\section{Short-range exchange energy of the homogeneous electron gas}

\subsection{Premises and conventions}

Hartree atomic units are used, $\hbar=m_e=e^2/(4\pi\epsilon_0)=1$, so that lengths are in bohr and energies in hartree. Consider $N$ electrons in a periodic cubic box of volume $\Omega$, together with a rigid, uniform positive background of the same density $n=N/\Omega$. Two like unit charges at distance $r$ interact through
\begin{equation}
v_\mu(r)=\frac{\mathrm{erfc}(\mu r)}{r}=\frac{1}{r}-\frac{\mathrm{erf}(\mu r)}{r},
\qquad
\mathrm{erfc}(z)=\frac{2}{\sqrt{\pi}}\int_z^\infty e^{-s^2}\,ds ,
\label{eq:sr-v}
\end{equation}
where $\mu>0$ is an inverse length and the limit $\mu\to0$ restores the Coulomb interaction. In the box the interaction is summed over periodic images. The same law, with the appropriate sign, acts between electrons and background and within the background.

The state is the spin-unpolarised Slater determinant of plane waves $\Omega^{-1/2}e^{i\mathbf{k}\cdot\mathbf{r}}$ in which each wave vector with $k<k_F$ is occupied by both spins. We take the thermodynamic limit at fixed $n$ and $\mu$, in which $\Omega^{-1}\sum_{\mathbf{k}}$ becomes $\int d^3k/(2\pi)^3$. Counting the occupied states gives
\begin{equation}
n=2\int_{k<k_F}\frac{d^3k}{(2\pi)^3}=\frac{k_F^3}{3\pi^2}.
\label{eq:sr-n}
\end{equation}
The quantity sought, $\varepsilon_x^{\mathrm{sr}}$, is the exchange part of the expectation value of the interaction in this determinant, per electron. Its Coulomb counterpart is written $\varepsilon_x$. Fourier transforms are defined by $\tilde v(q)=\int d^3r\,v(r)\,e^{-i\mathbf{q}\cdot\mathbf{r}}$.

\subsection{Fourier transform of the interaction}

The substitution $s=tr$ in Eq.~\eqref{eq:sr-v} expresses the interaction as a superposition of Gaussians,
\begin{equation}
v_\mu(r)=\frac{2}{\sqrt{\pi}}\int_\mu^\infty e^{-t^2r^2}\,dt .
\end{equation}
The transform of $e^{-t^2r^2}$ is a product of three one-dimensional Gaussian integrals and equals $\pi^{3/2}t^{-3}e^{-q^2/(4t^2)}$. For $\mu>0$ the combined integral over $\mathbf{r}$ and $t$ converges absolutely, so Fubini's theorem allows the order to be exchanged. With $u=1/(4t^2)$, for which $t^{-3}dt=-2\,du$, we obtain
\begin{equation}
\begin{split}
\tilde v_\mu(q)&=2\pi\int_\mu^\infty\frac{e^{-q^2/(4t^2)}}{t^3}\,dt
=4\pi\int_0^{1/(4\mu^2)}e^{-q^2u}\,du\\
&=\frac{4\pi}{q^2}\left[1-e^{-q^2/(4\mu^2)}\right].
\end{split}
\label{eq:sr-vq}
\end{equation}
At $q=0$ the integrand in $u$ is unity, and therefore
\begin{equation}
\tilde v_\mu(0)=\frac{\pi}{\mu^2}.
\label{eq:sr-v0}
\end{equation}
The transform is thus finite at the origin, where the Coulomb transform $4\pi/q^2$ diverges. The ratio of the two transforms tends to one for $q\gg2\mu$.

\subsection{Reduction to a single integral}

By the Slater--Condon rules, the expectation value of a pair interaction in a determinant of orthonormal spin orbitals is $\frac12\sum_{ij}\left(\langle ij|v|ij\rangle-\langle ij|v|ji\rangle\right)$, with both indices running over the occupied orbitals. The terms $i=j$ cancel between the two parts and may be kept in each. For plane waves the direct element is $\tilde v_\mu(0)/\Omega$. The exchange element is $\tilde v_\mu(|\mathbf{k}-\mathbf{k}'|)/\Omega$ for equal spins and vanishes for opposite spins. Hence
\begin{equation}
\langle V_{ee}\rangle=\frac{N^2\tilde v_\mu(0)}{2\Omega}
-\frac{1}{2\Omega}\sum_\sigma\sum_{k,k'<k_F}\tilde v_\mu(|\mathbf{k}-\mathbf{k}'|).
\end{equation}
The electron--background energy is $-N^2\tilde v_\mu(0)/\Omega$, and the self-energy of the background is $N^2\tilde v_\mu(0)/(2\Omega)$. Both are finite by Eq.~\eqref{eq:sr-v0}, and together they cancel the direct term. In the remaining exchange term the spin sum gives a factor of two. Dividing by $N$ and passing to the thermodynamic limit yields
\begin{equation}
\varepsilon_x^{\mathrm{sr}}=-\frac{1}{n}\int_{k<k_F}\frac{d^3k}{(2\pi)^3}
\int_{k'<k_F}\frac{d^3k'}{(2\pi)^3}\,\tilde v_\mu(|\mathbf{k}-\mathbf{k}'|).
\label{eq:sr-double}
\end{equation}

We change variables from $(\mathbf{k},\mathbf{k}')$ to $(\mathbf{k},\mathbf{q})$ with $\mathbf{q}=\mathbf{k}-\mathbf{k}'$, which preserves the volume element. At fixed $\mathbf{q}$ the integrand is constant, and the integral over $\mathbf{k}$ gives the volume $W(q)$ common to two spheres of radius $k_F$ whose centres are a distance $q$ apart. This volume vanishes for $q\ge2k_F$. For smaller $q$ it consists of two equal spherical caps, each cut off by a plane at distance $q/2$ from the centre of its sphere. Slicing a cap into discs perpendicular to $\mathbf{q}$ gives
\begin{equation}
W(q)=2\int_{q/2}^{k_F}\pi\left(k_F^2-z^2\right)dz=\frac{4\pi k_F^3}{3}\,w(x),
\qquad x=\frac{q}{2k_F},
\end{equation}
where
\begin{equation}
w(x)=1-\frac32x+\frac12x^3=\frac12(1-x)^2(2+x).
\label{eq:sr-w}
\end{equation}
By Eq.~\eqref{eq:sr-n} the prefactor $4\pi k_F^3/3$ equals $4\pi^3n$. The integration over the directions of $\mathbf{q}$ supplies $4\pi q^2$, and Eq.~\eqref{eq:sr-double} becomes
\begin{equation}
\varepsilon_x^{\mathrm{sr}}=-\frac{1}{4\pi^2}\int_0^{2k_F}q^2\,\tilde v_\mu(q)\,
w\!\left(\frac{q}{2k_F}\right)dq .
\end{equation}
The factor $q^2$ cancels the denominator in Eq.~\eqref{eq:sr-vq}. In terms of the dimensionless parameter
\begin{equation}
a=\frac{\mu}{2k_F}
\end{equation}
the exponent is $q^2/(4\mu^2)=x^2/(4a^2)$, and with $dq=2k_F\,dx$ we find
\begin{equation}
\varepsilon_x^{\mathrm{sr}}=-\frac{2k_F}{\pi}\int_0^1\left[1-e^{-x^2/(4a^2)}\right]w(x)\,dx .
\label{eq:sr-single}
\end{equation}
For the Coulomb transform the square bracket is replaced by one. Since $\int_0^1w\,dx=1-\frac34+\frac18=\frac38$, the Coulomb exchange energy is
\begin{equation}
\varepsilon_x=-\frac{3k_F}{4\pi}.
\label{eq:sr-coulomb}
\end{equation}
Dividing Eq.~\eqref{eq:sr-single} by this value shows that the ratio of the two energies depends on $\mu$ and $n$ through the single variable $a$:
\begin{equation}
\varepsilon_x^{\mathrm{sr}}=\varepsilon_x\,F(a),
\qquad
F(a)=\frac83\int_0^1\left[1-e^{-x^2/(4a^2)}\right]w(x)\,dx .
\label{eq:sr-F}
\end{equation}

\subsection{Closed form}

Define the moments $I_m=\int_0^1x^m e^{-x^2/(4a^2)}\,dx$ and abbreviate $G=e^{-1/(4a^2)}$. Inserting the polynomial of Eq.~\eqref{eq:sr-w} into Eq.~\eqref{eq:sr-F} gives
\begin{equation}
F(a)=1-\frac83\left(I_0-\frac32I_1+\frac12I_3\right).
\end{equation}
The substitution $x=2as$ turns $I_0$ into an error function. The integrand of $I_1$ is the derivative of $-2a^2e^{-x^2/(4a^2)}$, and the same antiderivative reduces $I_3$ to $I_1$ by one integration by parts:
\begin{equation}
\begin{aligned}
I_0&=\sqrt{\pi}\,a\,\mathrm{erf}\!\left(\frac{1}{2a}\right),\\
I_1&=2a^2(1-G),\\
I_3&=-2a^2G+4a^2I_1=8a^4(1-G)-2a^2G .
\end{aligned}
\end{equation}
In the required combination the terms proportional to $G$ have the coefficient $3a^2-4a^4-a^2=2a^2-4a^4$, and the pure powers add to $-3a^2+4a^4$. Taking out a common factor $a$ gives the result
\begin{equation}
\begin{split}
\varepsilon_x^{\mathrm{sr}}=\varepsilon_x\Bigl\{1-\frac{8a}{3}\Bigl[&\sqrt{\pi}\,\mathrm{erf}\Bigl(\frac{1}{2a}\Bigr)
+\left(2a-4a^3\right)e^{-1/(4a^2)}\\
&-3a+4a^3\Bigr]\Bigr\}.
\end{split}
\label{eq:sr-result}
\end{equation}
It holds for all $\mu>0$ and $n>0$ for the unpolarised plane-wave determinant in the thermodynamic limit.

\subsection{Bounds and limits}

The factorised form in Eq.~\eqref{eq:sr-w} shows that $w>0$ for $0\le x<1$. For $x>0$ the bracket in Eq.~\eqref{eq:sr-F} lies between zero and one and decreases strictly with $a$. Consequently $F$ decreases strictly, and by dominated convergence it runs from $1$ at $a\to0$ to $0$ at $a\to\infty$. In particular $\varepsilon_x<\varepsilon_x^{\mathrm{sr}}<0$.

\paragraph{Large $a$.}
The Taylor series of the exponential in Eq.~\eqref{eq:sr-F} converges uniformly on $0\le x\le1$ and may be integrated term by term. The integrals needed are
\begin{equation}
\int_0^1x^{2j}w\,dx=\frac{1}{2j+1}-\frac{3}{2(2j+2)}+\frac{1}{2(2j+4)}
=\frac{3}{4(2j+1)(j+1)(j+2)} .
\end{equation}
With $j!\,(j+1)(j+2)=(j+2)!$ they give a series that converges for every $a>0$,
\begin{equation}
F(a)=2\sum_{j=1}^\infty\frac{(-1)^{j+1}}{(2j+1)\,(j+2)!\,(4a^2)^j}
=\frac{1}{36a^2}-\frac{1}{960a^4}+\cdots .
\end{equation}
Because $y-y^2/2<1-e^{-y}<y$ for $y>0$, the first term is an upper bound on $F$, and the first two terms together are a lower bound. Using Eqs.~\eqref{eq:sr-n}, \eqref{eq:sr-v0} and \eqref{eq:sr-coulomb}, the leading behaviour for $a\to\infty$ is
\begin{equation}
\varepsilon_x^{\mathrm{sr}}\sim\frac{\varepsilon_x}{36a^2}
=-\frac{k_F^3}{12\pi\mu^2}=-\frac{\pi n}{4\mu^2}=-\frac{n}{4}\,\tilde v_\mu(0).
\label{eq:sr-contact}
\end{equation}
The same value follows from Eq.~\eqref{eq:sr-double} when $\tilde v_\mu(q)$ is replaced by the constant $\tilde v_\mu(0)$, since each wave-vector integral then equals $n/2$. The limit is therefore the exchange energy of the contact interaction $(\pi/\mu^2)\,\delta(\mathbf{r})$.

\paragraph{Small $a$.}
We continue the polynomial $w$ beyond $x=1$ and write each moment as an integral from $0$ to $\infty$ minus an integral from $1$ to $\infty$. On the half-line the moments of order $0$, $1$ and $3$ are $\sqrt{\pi}\,a$, $2a^2$ and $8a^4$, so that
\begin{equation}
F(a)=1-\frac{8\sqrt{\pi}}{3}a+8a^2-\frac{32}{3}a^4+\Delta(a),
\qquad
\Delta(a)=\frac83\int_1^\infty w(x)\,e^{-x^2/(4a^2)}\,dx .
\end{equation}
Putting $x=1+s$ gives $w=s^2(3+s)/2$, and $x^2>1+2s$ for $s>0$. The remainder therefore obeys
\begin{equation}
0<\Delta(a)<\frac43\,G\int_0^\infty s^2(3+s)\,e^{-s/(2a^2)}\,ds
=64a^6\left(1+2a^2\right)e^{-1/(4a^2)},
\label{eq:sr-bound}
\end{equation}
and vanishes faster than any power of $a$. Multiplication by $\varepsilon_x$ gives
\begin{equation}
\varepsilon_x^{\mathrm{sr}}=\varepsilon_x+\frac{\mu}{\sqrt{\pi}}
-\frac{3\mu^2}{2\pi k_F}+\frac{\mu^4}{2\pi k_F^3}+\varepsilon_x\Delta(a).
\label{eq:sr-small}
\end{equation}
The first correction to the Coulomb value, $\mu/\sqrt{\pi}$, is independent of the density.

\subsection{Numerical illustration}

We take $\mu=0.4$~bohr$^{-1}$ and a gas whose density is that at the bond centre of a model H$_2$ molecule. In the model both electrons occupy the bonding orbital
\begin{equation}
\psi=\frac{\phi(r_A)+\phi(r_B)}{\sqrt{2(1+S)}},
\qquad
\phi(r)=\sqrt{\frac{\zeta^3}{\pi}}\;e^{-\zeta r},
\end{equation}
where $r_A$ and $r_B$ are the distances from the two nuclei and $S$ is the overlap of the two normalised $1s$ functions. The bond length $d=1.4$~bohr and the exponent $\zeta=1.2$~bohr$^{-1}$ are assumed parameters, so the numbers below belong to this model.

In the spheroidal coordinates $\xi=(r_A+r_B)/d$ and $\eta=(r_A-r_B)/d$, the volume element integrated over the azimuth is $(\pi d^3/4)(\xi^2-\eta^2)\,d\xi\,d\eta$. With $\rho=\zeta d$ the overlap is
\begin{equation}
S=\frac{\rho^3}{4}\int_1^\infty d\xi\int_{-1}^1d\eta\,\left(\xi^2-\eta^2\right)e^{-\rho\xi}
=e^{-\rho}\left(1+\rho+\frac{\rho^2}{3}\right),
\end{equation}
which gives $S=0.675$. At the bond centre $r_A=r_B=d/2$, and the density is
\begin{equation}
n=2|\psi|^2=\frac{4\zeta^3e^{-\rho}}{\pi(1+S)}=0.245\ \mathrm{bohr}^{-3}.
\end{equation}
A homogeneous gas of this density has $k_F=1.935$~bohr$^{-1}$, so that $a=0.1033$. Equation~\eqref{eq:sr-v0} gives $\tilde v_\mu(0)=19.6$~hartree~bohr$^3$, and Eqs.~\eqref{eq:sr-coulomb} and \eqref{eq:sr-result} give
\begin{equation}
\varepsilon_x=-0.46204\ \mathrm{hartree},
\qquad
F(a)=0.5958,
\qquad
\varepsilon_x^{\mathrm{sr}}=-0.27527\ \mathrm{hartree}.
\end{equation}
In Eq.~\eqref{eq:sr-small} the terms in $\mu$, $\mu^2$ and $\mu^4$ contribute $0.22568$, $-0.03947$ and $0.00056$~hartree, and by Eq.~\eqref{eq:sr-bound} the remainder lies below the last printed digit. The large-$a$ form of Eq.~\eqref{eq:sr-contact} gives $-1.20$~hartree, which exceeds the result in magnitude by a factor of $4.37$.

The plot below shows $F(a)$ on logarithmic axes, together with its small-$a$ expansion through order $a^2$ and the contact limit of Eq.~\eqref{eq:sr-contact}. The ratio falls steadily from the Coulomb value of one and approaches the contact limit from below as $a$ grows. The present example, marked at $a=0.1033$, lies where the small-$a$ expansion still follows the closed form closely, while the contact limit is far too large.

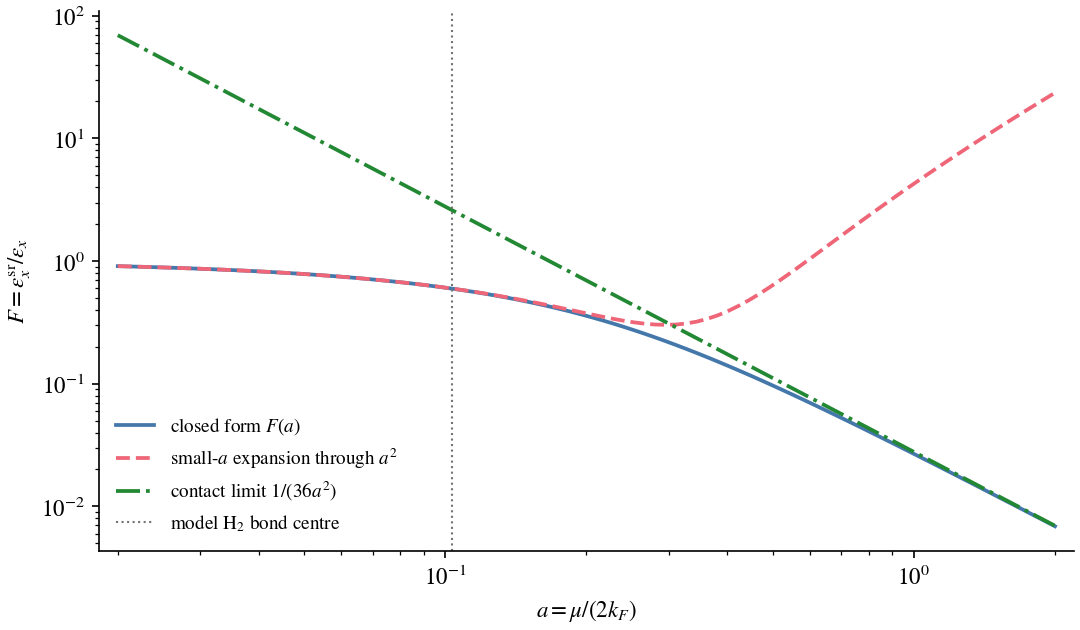

Since Eq.~\eqref{eq:sr-double} is linear in the interaction, the difference $\varepsilon_x-\varepsilon_x^{\mathrm{sr}}=-0.18677$~hartree is the exchange energy per electron of the complementary interaction $\mathrm{erf}(\mu r)/r$. At this density and value of $\mu$, the short-range interaction carries 59.6\% of the Coulomb exchange energy and the long-range interaction the remaining 40.4\%.